## Biased run-length peak of the equal-tail time-between-defects chart

A time-between-defects chart plots the gaps between successive defect events and signals when a gap is too short or too long. If the two limits cut off equal tail probabilities of an exponential distribution, the average run length has its maximum at a defect rate above the in-control rate. This section derives the position and height of that maximum, the interval of rates over which the average run length exceeds its in-control value, and the limits that move the maximum back to the in-control rate.

### Premises and conventions

1. The gaps $T_1,T_2,\dots$ are independent and exponentially distributed with a common rate $\lambda>0$, so that $P(T_i>t)=e^{-\lambda t}$ for $t\ge 0$.
2. The in-control rate $\lambda_0$ is known. The actual rate is $\lambda=\rho\lambda_0$, where the defect-rate ratio $\rho>0$ is constant from the first plotted gap onward. Thus $\rho=1$ means in control, $\rho>1$ means more frequent defects, and $\rho<1$ means less frequent defects.
3. The limits $0<L<U$ are fixed. Gap $i$ signals if $T_i<L$ or $T_i>U$. Each gap is judged when it is complete, and no other signalling rule is used.
4. The run length $N$ is the number of gaps up to and including the first one that signals. The average run length is $\mathrm{ARL}=E[N]$. It counts gaps, not hours.
5. The total in-control signal probability per gap is $\alpha$, with $0<\alpha<1$. The equal-tail design assigns $q=\alpha/2$ to each side, so $0<q<\tfrac12$.

Logarithms are natural. The limits are expressed in units of the in-control mean gap $1/\lambda_0$ by
$$a=\lambda_0L,\qquad b=\lambda_0U,\qquad 0<a<b .$$

### From the limits to the average run length

At rate $\rho\lambda_0$ the probability of a gap below the lower limit is
$$P(T<L)=\int_0^L\rho\lambda_0e^{-\rho\lambda_0t}\,dt=1-e^{-a\rho},$$
and the probability of a gap above the upper limit is
$$P(T>U)=\int_U^\infty\rho\lambda_0e^{-\rho\lambda_0t}\,dt=e^{-b\rho}.$$
The two events exclude each other because $L<U$. Their probabilities therefore add, and the signal probability per gap is
$$p(\rho)=1-e^{-a\rho}+e^{-b\rho}. \tag{1}$$

Since $a<b$, we have $e^{-b\rho}<e^{-a\rho}$, so $0<p(\rho)<1$. The gaps are independent, and each signals with the same probability. Hence the first $n$ gaps all stay silent with probability
$$P(N>n)=[1-p(\rho)]^n .$$
For a random variable with values $1,2,\dots$, the mean is the sum of these survival probabilities. The geometric series gives
$$\mathrm{ARL}(\rho)=\sum_{n=0}^{\infty}[1-p(\rho)]^n=\frac{1}{p(\rho)}. \tag{2}$$
A maximum of the ARL is therefore a minimum of $p$, and the two occur at the same $\rho$.

### The peak for any pair of limits

Differentiating (1) with respect to $\rho$ gives
$$p'(\rho)=a e^{-a\rho}-b e^{-b\rho}
=e^{-b\rho}\left[a e^{(b-a)\rho}-b\right]. \tag{3}$$
The first term is the rate at which the lower tail gains probability as defects become more frequent. The second is the rate at which the upper tail loses it.

The factor $e^{-b\rho}$ is positive, so the bracket determines the sign of $p'$. Because $b-a>0$, the bracket increases strictly with $\rho$. At $\rho=0$ it equals $a-b<0$, and it tends to infinity as $\rho\to\infty$. It therefore has one zero, $\rho_*>0$, which satisfies
$$e^{(b-a)\rho_*}=\frac ba .$$
Taking logarithms gives
$$\rho_*=\frac{\ln(b/a)}{b-a}. \tag{4}$$
For $\rho<\rho_*$ the signal probability decreases strictly. For $\rho>\rho_*$ it increases strictly. Thus $\rho_*$ is the unique global minimum of $p$ and, by (2), the unique global maximum of the ARL.

In terms of the original limits, the rate at the peak is
$$\lambda_*=\rho_*\lambda_0=\frac{\ln(U/L)}{U-L}.$$
The in-control rate cancels from this expression. Once $L$ and $U$ are set, they alone fix the defect rate at which the chart has its longest average run.

### Equal tails

The equal-tail design requires each tail to have probability $q$ at $\rho=1$:
$$1-e^{-a}=q,\qquad e^{-b}=q .$$
Solving for the scaled limits gives
$$a=-\ln(1-q),\qquad b=-\ln q, \tag{5}$$
or, in units of time,
$$L=-\frac{\ln(1-q)}{\lambda_0},\qquad U=-\frac{\ln q}{\lambda_0}.$$
Since $q<\tfrac12$, we have $q<1-q$, and hence $b>a>0$ as required.

Equation (5) also gives $e^{-a\rho}=(1-q)^\rho$ and $e^{-b\rho}=q^\rho$. The signal probability becomes
$$p(\rho)=1-(1-q)^\rho+q^\rho. \tag{6}$$
For the peak, the two ingredients of (4) are
$$\frac ba=\frac{\ln q}{\ln(1-q)},\qquad b-a=\ln(1-q)-\ln q=\ln\frac{1-q}{q}.$$
Let $R$ denote the value of $\rho_*$ for equal tails. Substitution gives
$$\boxed{R=\frac{\ln\!\left[\dfrac{\ln q}{\ln(1-q)}\right]}{\ln\!\left[\dfrac{1-q}{q}\right]}} \tag{7}$$

Both logarithms inside the upper bracket are negative, so their quotient is positive. It exceeds 1 because $b>a$. The numerator and denominator of (7) are therefore both positive.

### The peak lies between the in-control rate and twice that rate

Equation (6) takes the same value at two integer ratios. At $\rho=1$,
$$p(1)=1-(1-q)+q=2q=\alpha .$$
At $\rho=2$,
$$p(2)=1-(1-q)^2+q^2=1-1+2q-q^2+q^2=2q=\alpha .$$
Consequently,
$$\mathrm{ARL}(1)=\mathrm{ARL}(2)=\frac1\alpha. \tag{8}$$
A doubling of the defect rate leaves the average number of gaps to a signal unchanged.

This equality locates $R$. If $R\le1$, then $p$ would increase strictly from $\rho=1$ to $\rho=2$, and $p(2)$ would exceed $p(1)$. If $R\ge2$, then $p$ would decrease strictly over the same interval, and $p(2)$ would be smaller than $p(1)$. Both cases contradict (8). Therefore
$$1<R<2\qquad\text{for every }0<q<\tfrac12 . \tag{9}$$

The same monotonicity gives the full extent of the bias. Between $\rho=1$ and $\rho=R$, $p$ falls below $\alpha$. Between $R$ and 2 it rises but remains below $\alpha$. Outside the interval from 1 to 2 it is larger than $\alpha$, apart from the two endpoints. Hence
$$\mathrm{ARL}(\rho)>\mathrm{ARL}(1)\quad\Longleftrightarrow\quad 1<\rho<2 .$$
For every increase in defect rate by less than a factor of two, the average run is longer than in control. For every decrease in defect rate, it is shorter.

The cause follows from (3) at $\rho=1$:
$$p'(1)=a(1-q)-bq<0,$$
where the inequality holds because $1<R$. The two tails have equal probability at $\rho=1$, but their probabilities change at different speeds. A small increase in rate removes more probability from the upper tail than it adds to the lower tail.

### Height of the peak

At $\rho=R$ the derivative (3) vanishes, so
$$e^{-bR}=\frac ab e^{-aR}.$$
Inserting this into (1) gives
$$p(R)=1-\left(1-\frac ab\right)e^{-aR}.$$
From (4),
$$e^{-aR}=\exp\left[-\frac{a}{b-a}\ln\frac ba\right]=\left(\frac ab\right)^{a/(b-a)} .$$
The maximum average run length is therefore
$$\mathrm{ARL}(R)=\left[1-\left(1-\frac ab\right)\left(\frac ab\right)^{a/(b-a)}\right]^{-1}, \tag{10}$$
with $a$ and $b$ from (5).

A bound follows without evaluating (10). The upper-tail probability is positive and $R>1$, so
$$p(R)>1-e^{-aR}>1-e^{-a}=q=\frac\alpha2 .$$
Together with $p(R)<\alpha$, this gives
$$\frac1\alpha<\mathrm{ARL}(R)<\frac2\alpha. \tag{11}$$
The peak is higher than the in-control value by a factor between 1 and 2.

The upper bound is approached as $q\to0$. In this limit $a/q\to1$ and $b\to\infty$. Since $\ln q=-b$, we can write $\ln a=-b+\ln(a/q)$, and (4) becomes
$$R=\frac{b+\ln b-\ln(a/q)}{b-a}
=\frac{1+(\ln b)/b-[\ln(a/q)]/b}{1-a/b}\longrightarrow1 .$$
For the signal probability,
$$\frac{p(R)}q=\frac{1-e^{-aR}}q+\frac aq\,\frac{e^{-aR}}b .$$
The first term tends to 1 because $aR\to0$ and $aR/q\to1$. The second tends to zero because $b\to\infty$. Hence
$$\frac{\mathrm{ARL}(R)}{\mathrm{ARL}(1)}=\frac{2q}{p(R)}\longrightarrow2 .$$
A smaller false-alarm probability thus moves the peak toward the in-control rate in the limit, while the relative height of the peak approaches 2.

### Gaps and clock time

The mean duration of a gap is $1/(\rho\lambda_0)$. The decision to stop after gap $n$ depends on the first $n$ gaps alone, and both the mean gap and $E[N]$ are finite. Wald's identity therefore applies and gives the mean time to signal:
$$S(\rho)=E\left[\sum_{i=1}^{N}T_i\right]=\frac{\mathrm{ARL}(\rho)}{\rho\lambda_0}=\frac{1}{\rho\lambda_0p(\rho)}. \tag{12}$$

Its logarithmic derivative is
$$\frac{d\ln S}{d\rho}=-\frac1\rho-\frac{p'(\rho)}{p(\rho)} .$$
At $\rho=R$ the second term vanishes, and the derivative equals $-1/R<0$. Hence $R$ is the peak of the mean number of gaps, while the mean clock time is already falling there. At $\rho=2$, equations (8) and (12) give $S(2)=S(1)/2$: the same mean number of gaps passes in half the time.

The clock time at $R$ still exceeds its in-control value when
$$\frac{\mathrm{ARL}(R)}{\mathrm{ARL}(1)}>R, \tag{13}$$
because $S(R)/S(1)$ is the left side divided by $R$.

### Limits that remove the bias

The general result (4) also shows how to place the peak at $\rho=1$. Let the new scaled limits be $a'$ and $b'$, and define $y=\ln(b'/a')>0$. Setting $\rho_*=1$ in (4) requires
$$b'-a'=y,\qquad b'=a'e^y .$$
Subtracting $a'$ from the second relation gives $a'(e^y-1)=y$, and therefore
$$a'=\frac{y}{e^y-1},\qquad b'=\frac{y}{1-e^{-y}}. \tag{14}$$
The in-control signal probability must remain $\alpha$:
$$1-e^{-a'}+e^{-b'}=\alpha. \tag{15}$$

Equation (15) has one solution $y$ for each $0<\alpha<1$. To prove this, differentiate (14):
$$\frac{da'}{dy}=\frac{e^y-1-ye^y}{(e^y-1)^2},\qquad
\frac{db'}{dy}=\frac{1-e^{-y}-ye^{-y}}{(1-e^{-y})^2}.$$
The first numerator is zero at $y=0$ and has derivative $-ye^y<0$, so it is negative for $y>0$. The second numerator is zero at $y=0$ and has derivative $ye^{-y}>0$, so it is positive for $y>0$. As $y$ grows, $a'$ falls and $b'$ rises, and the left side of (15) decreases strictly.

For $y\to0$, both scaled limits tend to 1, and the left side of (15) tends to 1. For $y\to\infty$, $a'\to0$ and $b'\to\infty$, and the left side tends to 0. By continuity it passes through each intermediate value once. The resulting chart has in-control average run length $1/\alpha$, and its ARL is smaller at every other defect rate.

### Numerical illustration: particle bursts in a Si$_3$N$_4$ furnace

Consider a model furnace for Si$_3$N$_4$ deposition in which the gaps between particle bursts satisfy the premises above. The assumed in-control mean gap is $1/\lambda_0=$ 40 h of furnace operation. The chart uses $\alpha=$ 0.0027, so each tail has probability $q=$ 0.00135.

Equation (5) gives $a=$ 0.00135 and $b=$ 6.61. The equal-tail limits are therefore $L=$ 0.0540 h and $U=$ 264 h. From (7), the peak lies at
$$R=\frac{\ln(b/a)}{b-a},\qquad\text{with the value }R=\text{1.286} .$$
The average run is longest when bursts are 28.6 percent more frequent than in control.

Solving (15) gives $y=$ 8.12. The corresponding unbiased limits are 0.0963 h and 325 h, both higher than their equal-tail counterparts. The table compares the two designs. The tail probabilities and the mean time $S$ refer to the equal-tail chart.

| $\rho$ | $P(T<L)$ | $P(T>U)$ | ARL, equal tails | $S$ (h) | ARL, unbiased |
|---|---|---|---|---|---|
| 1/2 | 6.75 × 10⁻⁴ | 0.0367 | 26.7 | 2140 | 54.4 |
| 1 | 0.00135 | 0.00135 | 370 | 1.48 × 10⁴ | 370 |
| $R$ | 0.00174 | 2.04 × 10⁻⁴ | 516 | 1.60 × 10⁴ | 321 |
| 2 | 0.00270 | 1.82 × 10⁻⁶ | 370 | 7410 | 208 |
| 4 | 0.00539 | 3.32 × 10⁻¹² | 186 | 1860 | 104 |

Between $\rho=1$ and $\rho=R$, the upper tail loses more probability than the lower tail gains. The equal-tail ARL rises from 370 to 516 gaps, a factor of 1.39. This factor exceeds $R$, so condition (13) holds and the mean time to signal also rises, from 1.48 × 10⁴ h to 1.60 × 10⁴ h. At twice the in-control burst rate, the equal-tail ARL has returned to its in-control value, whereas the unbiased chart needs on average 208 gaps. For this model furnace, the equal-tail chart has its peak at $R=$ 1.286, and the limits from (14) and (15) move that peak to $\rho=1$.

The plot below shows the average run length of both designs against the defect-rate ratio $\rho$, with $\alpha=$ 0.0027 held fixed. The equal-tail curve lies above the in-control value $1/\alpha$ between $\rho=1$ and $\rho=2$ and peaks at $R$, whereas the unbiased curve only touches that value, at its maximum at $\rho=1$.

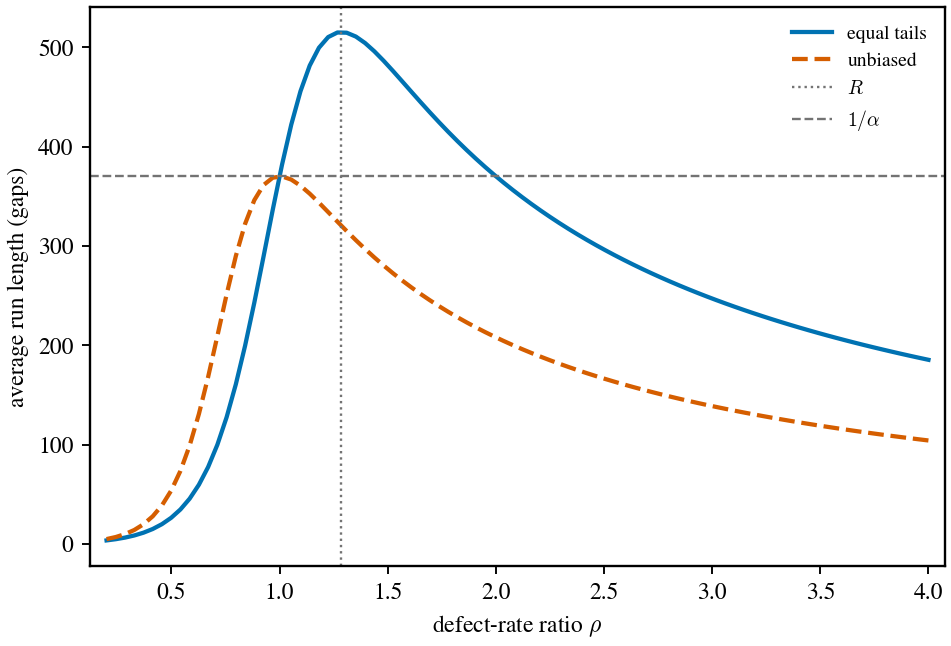

